# The warmest moment of a buried layer

Heat made in a semiconductor junction reaches the ambient through a chain of layers. In a thermal ladder, each layer is a node with one temperature and one heat capacity, joined to its neighbours by thermal resistances. We follow the middle layer, node 2 of a three-node model, through a single power pulse fed into node 1. Its temperature obeys

$$C_2\,\frac{dT_2}{dt}=P_{12}-P_{23},$$

where $C_2$ is its heat capacity, $T_2$ its rise above ambient, and $P_{12}$ and $P_{23}$ are the heat flows in from node 1 and out to node 3.

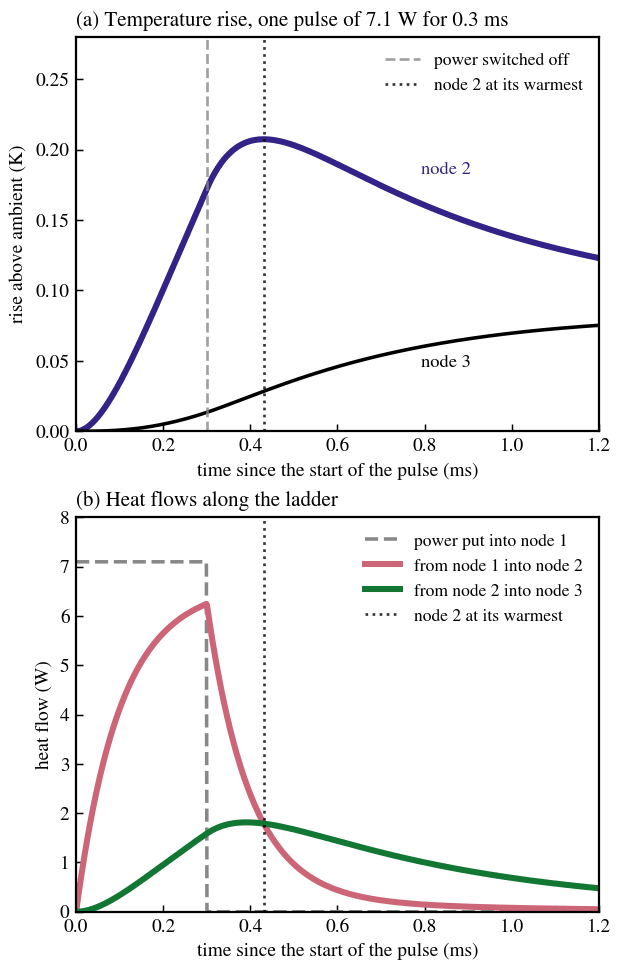

When the power stops, the layer keeps warming. The salmon curve in (b) shows why: it still stands near 6.2 W. Across the 0.17 K/W between the nodes, this flow means that node 1 is about 1.1 K hotter than our layer. Node 1 now discharges, and the layer warms for as long as salmon lies above green. Where they cross, $dT_2/dt=0$; follow the dotted line up to (a) to read the highest temperature the layer reaches.

Now find the top of the green curve. It lies to the left of the dotted line: the layer passes on heat fastest *before* it is warmest. The outflow is set by a difference,

$$P_{23}=\frac{T_2-T_3}{R_{23}},\qquad R_{23}=0.10\ \text{K/W},$$

so it peaks when nodes 2 and 3 warm at equal rates, while $T_2$ is still rising.

The black curve gives the size of the effect. At the dotted line it climbs by roughly 0.1 K per ms, while $T_2$ stands still. The outflow is therefore already falling, at about $0.1/0.10 = 1$ W per ms. A maximum in the heat leaving a layer marks its maximum temperature only if the layer beyond holds a steady temperature at that moment.

Cost: the run behind this needed under 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
